# Phonon-limited temperature coefficient of avalanche breakdown

In a p-i-n diode whose ionisation coefficients depend on temperature through one phonon-limited mean free path, the breakdown voltage $V_B$ obeys

$$\frac{d\ln V_B}{dT}=\frac{\hbar\omega/(kT^2)}{\sinh\!\big(\hbar\omega/(kT)\big)} .$$

The coefficient contains the phonon energy $\hbar\omega$ and the temperature $T$. Prefactors, ionisation energies and layer width drop out. This page derives the result and applies it to a model GaN diode.

## Premises and conventions

**Geometry.** The i layer fills $0<x<W$, with the p side at $x=0$ and the n side at $x=W$. Under reverse bias the field points from n to p. Its magnitude $E$ is uniform in the i layer, which carries no net charge, and $W$ does not change with temperature.

**Voltage.** $V_B$ is the total potential drop across the i layer at breakdown, so $V_B=E_BW$, where $E_B$ is the breakdown field. Drops in the p and n contact layers are set to zero. The applied reverse voltage at breakdown is then $V_B$ minus the built-in voltage.

**Ionisation.** An electron creates $\alpha$ electron-hole pairs per unit length of drift, and a hole creates $\beta$. Both depend on the local field and on temperature:

$$\alpha=A_n\exp\!\Big(-\frac{\varepsilon_n}{qE\lambda_n}\Big),\qquad
\beta=A_p\exp\!\Big(-\frac{\varepsilon_p}{qE\lambda_p}\Big).$$

Here $q$ is the elementary charge. The prefactors $A_n,A_p$ and the energies $\varepsilon_n,\varepsilon_p$ are positive constants, independent of field and temperature. The exponential is the probability that a carrier travels the length $\varepsilon/(qE)$, over which the field supplies the energy $\varepsilon$, without a collision, if its mean free path is $\lambda$ all along the way.

**Scattering.** The mean free paths are set by one phonon mode of energy $\hbar\omega$, the same for electrons and holes. The phonons are in equilibrium at the lattice temperature $T$. Carrier speed, phonon energy and coupling strength do not depend on $T$.

**Currents.** Recombination and thermal generation inside the i layer are left out. Space charge of the moving carriers is left out too.

## Step 1: the mean free path

The equilibrium phonon occupation is

$$N=\frac{1}{e^{u}-1},\qquad u=\frac{\hbar\omega}{kT}.$$

A carrier emits a phonon at the rate $\Gamma_0(N+1)$ and absorbs one at the rate $\Gamma_0N$. The model uses the same $\Gamma_0$ for both processes. The total rate is $\Gamma_0(2N+1)$, and

$$2N+1=\frac{e^u+1}{e^u-1}=\coth\frac u2 .$$

For a carrier of speed $v$, the mean free path is speed divided by rate:

$$\lambda=\frac{v}{\Gamma_0(2N+1)}=\lambda_0\tanh\frac{\hbar\omega}{2kT},
\qquad \lambda_0=\frac{v}{\Gamma_0}.$$

The length $\lambda_0$ is the limit of $\lambda$ as $T\to0$. Electrons and holes may have different speeds and couplings, hence different lengths $\lambda_{n0}$ and $\lambda_{p0}$. They share the temperature factor

$$\phi(T)=\tanh\frac{\hbar\omega}{2kT}.$$

With the constant fields $b_n=\varepsilon_n/(q\lambda_{n0})$ and $b_p=\varepsilon_p/(q\lambda_{p0})$, the ionisation coefficients become

$$\alpha=A_n e^{-b_n/(E\phi)},\qquad \beta=A_p e^{-b_p/(E\phi)}.$$

Field and temperature now enter through the single product $s=E\phi(T)$.

## Step 2: the breakdown condition

Let $J_n(x)$ and $J_p(x)$ be the magnitudes of the electron and hole current densities. Electrons drift towards $+x$ and holes towards $-x$, so both conventional currents point towards $-x$ and add. Each pair created adds one electron and one hole. In steady state

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p,\qquad
-\frac{dJ_p}{dx}=\alpha J_n+\beta J_p .$$

Subtracting the second equation from the first shows that $J=J_n+J_p$ is constant. Put $J_p=J-J_n$ and $\delta=\alpha-\beta$:

$$\frac{dJ_n}{dx}=\delta J_n+\beta J .$$

Let the p side inject an electron current $J_n(0)=J_{n0}$, and let the n side inject a hole current $J_p(W)=J_{p0}$. The integrating factor $e^{-\delta x}$ gives

$$J_n(W)=J_{n0}e^{\delta W}+\beta J\int_0^W e^{\delta x}\,dx .$$

The boundary condition at $W$ says $J_n(W)=J-J_{p0}$. Collecting the terms in $J$,

$$J\,D=J_{n0}e^{\delta W}+J_{p0},\qquad
D=1-\beta\int_0^W e^{\delta x}\,dx .$$

For fixed injection the current diverges when $D$ falls to zero. This defines breakdown, and the condition is the same for electron and hole injection.

For $\alpha\neq\beta$, the integral equals $(e^{\delta W}-1)/\delta$. Setting $D=0$ gives $e^{\delta W}=1+\delta/\beta=\alpha/\beta$, and therefore

$$W\,\Lambda(\alpha,\beta)=1,\qquad
\Lambda(\alpha,\beta)=\frac{\alpha-\beta}{\ln(\alpha/\beta)} .$$

For $\alpha=\beta$, $D=1-\alpha W$. The same condition holds with $\Lambda(\alpha,\alpha)=\alpha$.

At fixed $\alpha$ and $\beta$, $D$ equals 1 at zero width and decreases strictly as the width grows. Hence $D>0$ precisely when $W\Lambda<1$. The diode is below breakdown as long as $W\Lambda<1$.

## Step 3: one breakdown point in the variable $s$

To scale the breakdown field with temperature, we need to know that the condition picks a unique value of $s$. The function $\Lambda$ is the logarithmic mean, and it has the integral form

$$\Lambda(\alpha,\beta)=\int_0^1\alpha^{t}\beta^{1-t}\,dt .$$

To verify this, write the integrand as $\beta(\alpha/\beta)^t$. Its integral is $\beta(\alpha/\beta-1)/\ln(\alpha/\beta)$, which is the expression above. For $\alpha=\beta$ the integrand is the constant $\alpha$.

For every $t$ between 0 and 1, the integrand increases strictly with $\alpha$ and with $\beta$. So does $\Lambda$. Both coefficients increase strictly with $s$, because $b_n$ and $b_p$ are positive. Hence $\Lambda$ increases strictly and continuously with $s$, with the limits

$$\Lambda\to0\quad(s\to0),\qquad
\Lambda\to\Lambda(A_n,A_p)\quad(s\to\infty).$$

If $W\Lambda(A_n,A_p)>1$, there is one and only one value $s_B$ with $W\Lambda=1$. If the inequality fails, the model has no breakdown at finite field. We take the inequality as a further premise.

The equation for $s_B$ contains $A_n,A_p,b_n,b_p$ and $W$, all of them independent of temperature. Thus $s_B$ is itself independent of temperature.

## Step 4: the temperature coefficient

From $s_B=E_B\phi(T)$ and $V_B=E_BW$,

$$V_B(T)=\frac{W s_B}{\phi(T)}=W s_B\coth\frac{\hbar\omega}{2kT}.$$

The breakdown voltage is inversely proportional to the mean free path. With $y=\hbar\omega/(2kT)$, the logarithm is $\ln V_B=\ln(Ws_B)-\ln\tanh y$. The two factors of the chain rule are

$$\frac{d}{dy}\ln\tanh y=\frac{1}{\sinh y\cosh y}=\frac{2}{\sinh 2y},
\qquad \frac{dy}{dT}=-\frac{\hbar\omega}{2kT^2}.$$

The two minus signs cancel, as do the two factors of 2. Since $2y=\hbar\omega/(kT)$,

$$\boxed{\;\frac{d\ln V_B}{dT}=\frac{\hbar\omega/(kT^2)}{\sinh\!\big(\hbar\omega/(kT)\big)}=\frac{1}{T}\,\frac{u}{\sinh u}\;}$$

The sign is positive. Heating adds phonons and shortens the mean free path, so a larger field is needed to keep $s$ at $s_B$.

## Consequences

**Finite temperature steps.** The ratio of two breakdown voltages follows without linearisation:

$$\frac{V_B(T_2)}{V_B(T_1)}=\frac{\tanh(\hbar\omega/2kT_1)}{\tanh(\hbar\omega/2kT_2)} .$$

**Upper bound.** Since $\sinh u>u$ for $u>0$, the coefficient is smaller than $1/T$. It approaches $1/T$ in the sense that $u/\sinh u\to1$ when $kT\gg\hbar\omega$. In that limit $V_B$ is proportional to $T$.

**Low temperature.** For $kT\ll\hbar\omega$, $\sinh u\to e^u/2$ and the coefficient tends to $(2u/T)e^{-u}$. It vanishes as the phonons freeze out.

**Largest coefficient.** Write the coefficient as $(k/\hbar\omega)\,u^2/\sinh u$. Its derivative with respect to $u$ has the sign of $2\tanh u-u$. This function starts at zero with slope 1, is strictly concave for $u>0$ and tends to $-\infty$. It therefore has one positive zero, $u^*=$ 1.915. The coefficient is largest at

$$T^*=\frac{\hbar\omega}{k\,u^*}.$$

It rises with temperature below $T^*$ and falls above it.

Step 4 gives the coefficient $d\ln V_B/dT$, plotted here against temperature for three assumed phonon energies, 60, 90 and 120 meV. Each curve rises from nearly zero, where the phonons are frozen out, to a single maximum and then falls. A larger phonon energy moves the maximum to a higher temperature and lowers it.

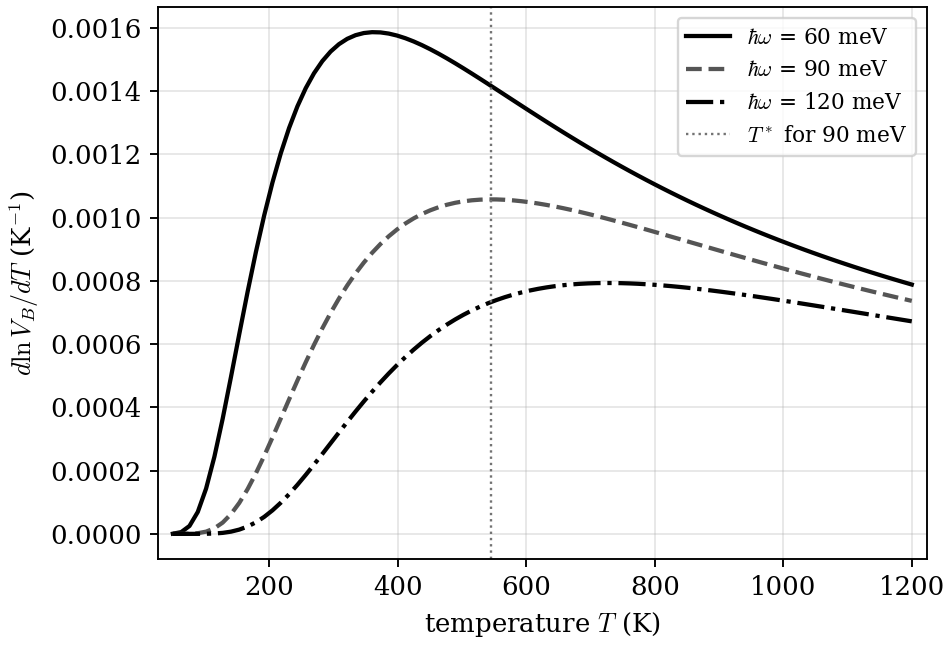

## If electrons and holes see different phonons

The common factor $\phi$ is what removed the ionisation parameters. To see this, let the electron and hole paths carry separate factors $\phi_n(T)$ and $\phi_p(T)$, with phonon energies $\hbar\omega_n$ and $\hbar\omega_p$. The breakdown condition is still $W\Lambda(\alpha,\beta)=1$. Along it, $d\Lambda=0$.

From the integral form of $\Lambda$,

$$\alpha\frac{\partial\Lambda}{\partial\alpha}=\int_0^1 t\,\alpha^t\beta^{1-t}dt,\qquad
\beta\frac{\partial\Lambda}{\partial\beta}=\int_0^1(1-t)\,\alpha^t\beta^{1-t}dt .$$

From the exponential laws,

$$d\ln\alpha=\frac{b_n}{E\phi_n}\,(d\ln E+d\ln\phi_n),\qquad
d\ln\beta=\frac{b_p}{E\phi_p}\,(d\ln E+d\ln\phi_p).$$

Define the positive weights

$$w_n=\frac{b_n}{E_B\phi_n}\,\alpha\frac{\partial\Lambda}{\partial\alpha},\qquad
w_p=\frac{b_p}{E_B\phi_p}\,\beta\frac{\partial\Lambda}{\partial\beta},$$

evaluated at breakdown. Then $d\Lambda=0$ reads $w_n(d\ln E_B+d\ln\phi_n)+w_p(d\ln E_B+d\ln\phi_p)=0$, so

$$\frac{d\ln V_B}{dT}=-\frac{w_n\,d\ln\phi_n/dT+w_p\,d\ln\phi_p/dT}{w_n+w_p}.$$

This is a weighted mean of the two one-phonon coefficients and lies between them when they differ. The weights depend on the ionisation parameters. When $\phi_n=\phi_p$ they cancel, and the boxed result returns.

## Numerical illustration: a model GaN p-i-n diode at 500 K

The band gap of wurtzite GaN is 3.44 eV at 300 K (compiled value, Wing 2021). The model sets both ionisation energies to an assumed multiple 1.5 of this gap and keeps them fixed with temperature. The other parameters are:

| Quantity | Value | Status |
|---|---|---|
| i-layer width $W$ | 5000 nm | given |
| phonon energy $\hbar\omega$ | 90 meV | assumed |
| electron path $\lambda_{n0}$ | 3 nm | assumed |
| hole path $\lambda_{p0}$ | 3.5 nm | assumed |
| electron prefactor $A_n$ | 2 × 10⁶ cm⁻¹ | assumed |
| hole prefactor $A_p$ | 10⁶ cm⁻¹ | assumed |

**Breakdown field.** The ionisation energy is $\varepsilon_n=\varepsilon_p=$ 5.16 eV. This gives $b_n=$ 1.72 × 10⁷ V/cm and $b_p=$ 1.47 × 10⁷ V/cm. The product $W\Lambda(A_n,A_p)$ is 721, larger than 1, so a breakdown point exists. Solving $W\Lambda=1$ numerically gives

- $s_B=$ 2.43 × 10⁶ V/cm,
- $\phi=$ 0.780 at 500 K,
- $E_B=s_B/\phi=$ 3.12 × 10⁶ V/cm,
- $V_B=E_BW=$ 1560 V.

**Temperature coefficient.** The reduced phonon energy is $u=$ 2.09, and $\sinh u=$ 3.98. The boxed formula gives

- $d\ln V_B/dT=$ 0.00105 K⁻¹,
- $dV_B/dT=$ 1.64 V/K.

**Direct check.** Solving the breakdown condition afresh for $E_B$ at temperatures 1 K above and 1 K below 500 K, and taking the central difference of $\ln E_B$, gives 0.00105 K⁻¹, in agreement with the formula.

The coefficient peaks at $T^*=$ 545 K in this model. The diode at 500 K lies below that temperature, so its coefficient still rises on heating. These voltages and coefficients belong to the model with its assumed parameters.